# Choosing a trial polarization

When does a uniform electron gas prefer to align its spins? One test compares the energy of the unpolarized gas with that of a trial state of polarization $\zeta$, the excess of up over down spins as a fraction of all electrons. The density is then varied until the two energies match. Density is expressed through $r_s$, the radius of a sphere containing one electron on average, so larger $r_s$ means a thinner gas.

The energies are Hartree-Fock values for uniform states with one filled Fermi sphere per spin. Correlation is left out; including it moves the crossing with the fully polarized state to $r_s\approx73$–$80$, so the thresholds below belong to the model, not to real metals.

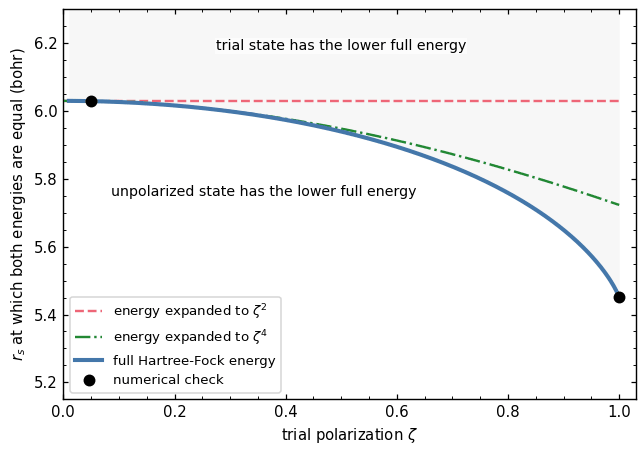

## Setting up the test

**1. Why does the dashed line ignore the trial polarization?**

To second order, the energy difference is $A(r_s)\,\zeta^2$. It vanishes where $A=0$, whatever nonzero $\zeta$ you insert. The dashed line therefore marks where the unpolarized gas loses stability against a very small polarization.

**2. The left black dot uses $\zeta=0.05$. Is that small enough to locate this threshold?**

Measure the error where it is visible. At $\zeta=0.4$, the blue curve lies about 0.06 bohr below the dashed line. Swapping up and down changes nothing, so the shift begins as $\zeta^2$. Going to $\zeta=0.05$ divides it by $8^2=64$, leaving about 0.001 bohr.

Halving $\zeta$ again would quarter this error, but also the energy differences at nearby densities. Too small a trial value drowns in numerical noise.

## Looking further away

**3. Does adding the $\zeta^4$ term let the expansion find the fully polarized crossing?**

Compare the drops below the dashed line at the right edge: the green curve recovers only about half of the blue one's. The full energy contains $(1-\zeta)^{5/3}$ and $(1-\zeta)^{4/3}$, from the emptying down-spin sphere. Their second derivatives diverge at $\zeta=1$, which no finite polynomial can reproduce. For this crossing, use the full energy and read the height of the right black dot.

**4. At $r_s=5.8$, a program starts at $\zeta=0.05$ and only ever moves downhill in energy, in small steps. Will it find the polarized state?**

Follow the horizontal line at 5.8 from left to right. It starts in the white region, where trial states cost energy, and enters the grey region only at a large $\zeta$. The energy difference is thus zero at $\zeta=0$, positive in between, and zero again where your line meets the blue curve. There must be a barrier between those two points.

The program slides back to $\zeta=0$, although a lower state exists. A second run started from $\zeta=1$ would reveal it. Below the right dot's height the trap reverses: down to $r_s\approx3.80$, a barrier remains, and the run from $\zeta=1$ stays polarized although the unpolarized state is lower. Neither start is safe alone, so run both and compare their energies.